Light enters an absorbing wafer at a steep angle: what is the real angle of refraction?

Question

A plane wave with a vacuum wavelength of 300 nm arrives from vacuum at θ = 70° to the surface normal. The wafer is a model semiconductor with an assumed complex index n + iκ, where n = 5 and κ = 4 at this wavelength. Snell's law, sin θ = (n + iκ) sin φ, then gives me a complex angle φ. In which real direction do the wavefronts travel inside the wafer? Is it the real part of φ, or arcsin(sin θ / n), or something else? And in which direction does the wave decay?

Answer

It is something else: the wavefronts obey a real Snell law, sin θ = N sin θᵣ, with an index N that depends on the angle of incidence. The decay is along the surface normal. The six problems below derive this and end with your numbers.

Premises and conventions:

• The surface is the plane z = 0, with vacuum at z < 0. The medium fills z > 0, so no wave comes back from below.
• The medium is homogeneous, isotropic, local, linear and nonmagnetic.
• Fields vary as exp(i(k·r − ωt)), so absorption means κ > 0. I also take n > 0.
• The plane of incidence is xz, λ is the vacuum wavelength, and k₀ = 2π/λ = ω/c.
• The incident wave is homogeneous, with real θ and 0 ≤ θ < π/2. I abbreviate a = sin θ and D = n² − κ².

PROBLEM 1. Planes of phase and planes of amplitude

Find the form of the wave in the medium. Show that its amplitude falls along the surface normal, and define its real angle of refraction.

Solution.

The boundary conditions hold at every x on the surface, so the transmitted wave has the same x dependence as the incident one. Its tangential wave-vector component is therefore k₀a, which is real.

Write the normal component as k₀(u + iK), with u and K real. The transmitted field is then proportional to

exp(−k₀Kz) · exp(i[k₀(ax + uz) − ωt]).

The first factor is the amplitude. It depends on z alone, so the planes of constant amplitude are parallel to the surface and the attenuation is strictly normal to it.

The second factor is the phase. Its gradient is k₀(a, 0, u), so the wavefronts are perpendicular to the direction (a, 0, u). Call the length of that vector N and its angle to the surface normal θᵣ:

N = √(a² + u²),  N sin θᵣ = a = sin θ,  N cos θᵣ = u.

The middle equation is Snell's law with real quantities. N is the real phase index, and K is the extinction index along the normal. What remains is to find N.

PROBLEM 2. The two Ketteler invariants

Show that N and K vary with the angle of incidence in such a way that

N² − K² = n² − κ²  and  N K cos θᵣ = nκ.

Solution.

In the medium each field component obeys the Helmholtz equation

∇²E + k₀²(n + iκ)²E = 0.

Inserting the wave of Problem 1 gives

a² + (u + iK)² = (n + iκ)².

Separate this into its real and imaginary parts:

real part: a² + u² − K² = n² − κ²
imaginary part: 2uK = 2nκ

Since a² + u² = N² and u = N cos θᵣ, these are the two stated relations. Their right-hand sides contain no angle of incidence, which is why the left-hand sides are called invariants.

The second one has a geometric reading. Along the wavefront normal, a path of length ℓ descends by z = ℓ cos θᵣ, so the amplitude falls as exp(−k₀K cos θᵣ ℓ). The extinction index along that path is K cos θᵣ, and its product with the phase index N stays equal to nκ.

The signs follow too. A wave that decays into the medium has K > 0. Since uK = nκ > 0, u is then positive as well, so the wavefronts move away from the surface.

PROBLEM 3. Solving for the real phase index

Eliminate K and θᵣ from the invariants and find N.

Solution.

Square the second invariant and use N² cos²θᵣ = N² − a²:

K²(N² − a²) = n²κ².

The first invariant gives K² = N² − D. Hence

(N² − D)(N² − a²) = n²κ²,

which is a quadratic equation for N²:

N⁴ − (D + a²)N² + Da² − n²κ² = 0.

Its discriminant is

(D + a²)² − 4Da² + 4n²κ² = (D − a²)² + 4n²κ².

Call the positive root of this quantity R:

R = √((D − a²)² + 4n²κ²).

The two candidates are N² = (D + a² ± R)/2. For the lower sign, u² = N² − a² = (D − a² − R)/2. This is negative, because R > |D − a²|, and a real u forbids that. The upper sign remains:

2N² = n² − κ² + sin²θ + √((n² − κ² − sin²θ)² + 4n²κ²).

The companions follow from K² = N² − D and u² = N² − a²:

2K² = R − D + a²
2u² = R + D − a²

Two limits check the formula.

• Normal incidence: a = 0 gives R = n² + κ², hence N = n and K = κ.
• Vanishing absorption: κ → 0 gives R → |n² − a²|. If n > sin θ, then N → n, which is the ordinary Snell law. If n < sin θ, then N → sin θ and θᵣ → π/2, so the wavefronts run along the surface, as in total reflection.

PROBLEM 4. How far can N move away from n?

Show that N and K both grow with the angle of incidence, and enclose θᵣ between two angles that need n but not κ.

Solution.

Differentiate 2N² = D + a² + R with respect to a². Since dR/d(a²) = −(D − a²)/R,

dN²/d(a²) = ½[1 − (D − a²)/R].

The expressions for u² and K² in Problem 3 give u² − K² = D − a² and u² + K² = R. Therefore

dN²/d(a²) = K²/(u² + K²).

For n > 0 and κ > 0, both u and K are positive, so this slope lies strictly between 0 and 1. Three consequences follow:

• N² grows with the angle of incidence.
• K² = N² − D grows by the same amount.
• u² = N² − a² shrinks.

At normal incidence N² = n². Integrating the slope from 0 to a² gives, for θ > 0,

n² < N² < n² + sin²θ.

The left inequality gives sin θᵣ = sin θ/N < sin θ/n. The right one gives u² = N² − a² < n², hence tan θᵣ = a/u > sin θ/n. When sin θ ≤ n, the two combine to

arctan(sin θ/n) < θᵣ < arcsin(sin θ/n).

So arcsin(sin θ/n), one of your two candidates, is an upper bound on the angle and not the angle itself.

PROBLEM 5. Does the energy travel along θᵣ?

Find the direction of the time-averaged energy flux for s polarisation (E perpendicular to the plane of incidence) and for p polarisation (H perpendicular to it).

Solution.

The averaged flux is S = ½ Re(E × H*). The complex wave vector is k = k₀(a, 0, u + iK).

s polarisation. Faraday's law gives H = k × E/(ωμ₀). With E along y, k·E = 0, and the double cross product reduces to

S = |E|² Re(k)/(2ωμ₀).

Re(k) points along (a, 0, u), so the energy travels at the angle θᵣ, together with the wavefronts.

p polarisation. The Ampère–Maxwell law gives E = −k × H/(ωε₀(n + iκ)²). With H along y,

S = |H|² Re[k/(n + iκ)²]/(2ωε₀).

Multiply numerator and denominator inside the bracket by the complex conjugate of (n + iκ)², which is D − 2inκ. Up to a common positive factor, the components of S are

x: aD = a(N² − K²)
z: uD + 2nκK = u(N² − K²) + 2uK² = u(N² + K²)

Both lines use the invariants, D = N² − K² and nκ = uK. The angle ψ of the energy flux therefore obeys

tan ψ = tan θᵣ · (N² − K²)/(N² + K²).

The fraction has magnitude below 1, so for θ > 0 the p-polarised flux lies closer to the surface normal than the wavefront direction does. If κ > n, the fraction is negative, and the tangential energy flow is opposite to the tangential phase motion.

Thus θᵣ is the direction of the wavefronts for both polarisations, and the direction of the energy flux for s polarisation.

PROBLEM 6. The wafer at 300 nm and 70°

Apply the results to the model semiconductor with the assumed values n = 5 and κ = 4. Find N, θᵣ, K, the penetration depth and the p-polarised energy direction, and compare θᵣ with the two proposals in the question.

Solution.

Start with the ingredients:

sin²θ = 0.8830
D = n² − κ² = 9.000
R = √((D − sin²θ)² + 4n²κ²) = 40.815

The real phase index follows from Problem 3:

N² = (D + sin²θ + R)/2 = 25.349
N = 5.035

The real angle of refraction is

θᵣ = arcsin(sin θ/N) = 10.76°.

The extinction index along the normal is

K = √(N² − D) = 4.043.

As a check, the second invariant gives N K cos θᵣ = 20.00, to be compared with nκ = 20.00.

Now the two proposals:

• arcsin(sin θ/n) = 10.83°. This is larger than θᵣ, as Problem 4 requires. The lower bound from the same problem is arctan(sin θ/n) = 10.64°.
• Re φ = 6.55°. This is smaller than θᵣ, and smaller even than the lower bound.

The complex angle still leads to the right answer if it is used as a step in the calculation. Its cosine gives the normal component, (n + iκ) cos φ = u + iK, with the root chosen so that K > 0. Then tan θᵣ = sin θ / Re[(n + iκ) cos φ], which gives the same θᵣ as above.

The wavelength enters when the indices are turned into lengths. Successive wavefronts in the medium are λ/N = 59.6 nm apart, measured along their normal. The energy flux is proportional to the squared field amplitude, so it falls as exp(−2k₀Kz). It drops by a factor e over the depth

d = λ/(4πK) = 5.90 nm,

measured along the surface normal. At normal incidence K = κ, and the depth would be 5.97 nm. The oblique wave has the smaller depth because K grows with θ.

For s polarisation the energy flux makes the angle θᵣ with the normal. For p polarisation Problem 5 gives

ψ = arctan[tan θᵣ · (N² − K²)/(N² + K²)] = 2.35°.

For this model wafer, then, the wavefronts travel at 10.76° to the normal in either polarisation, while the amplitude decays straight down. These values belong to the assumed n and κ; for another pair, insert it into the formula for N and take θᵣ = arcsin(sin θ/N).

The wavefront angle θᵣ hardly changes as κ grows, while Re φ falls steadily away from it. The curves show both angles and the p-polarised energy direction ψ against κ, with n = 5 and θ = 70° held fixed. The angle ψ falls fastest and changes sign at κ = n, where the tangential energy flow reverses.

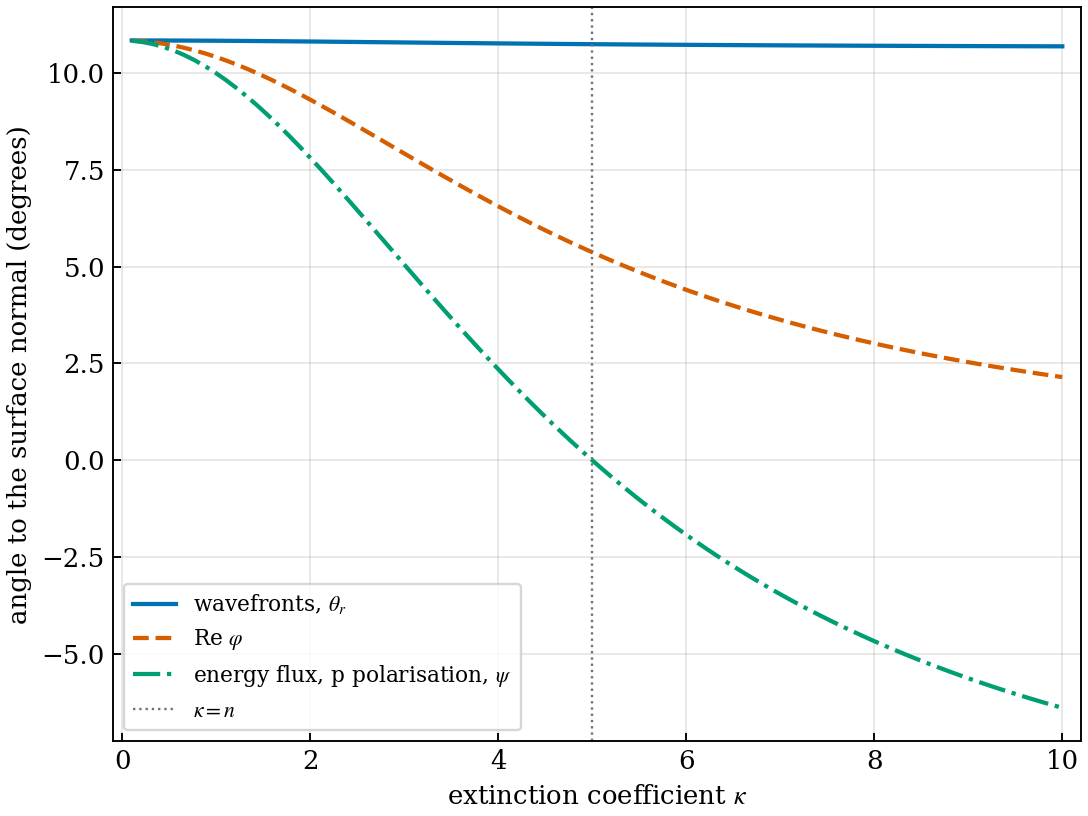

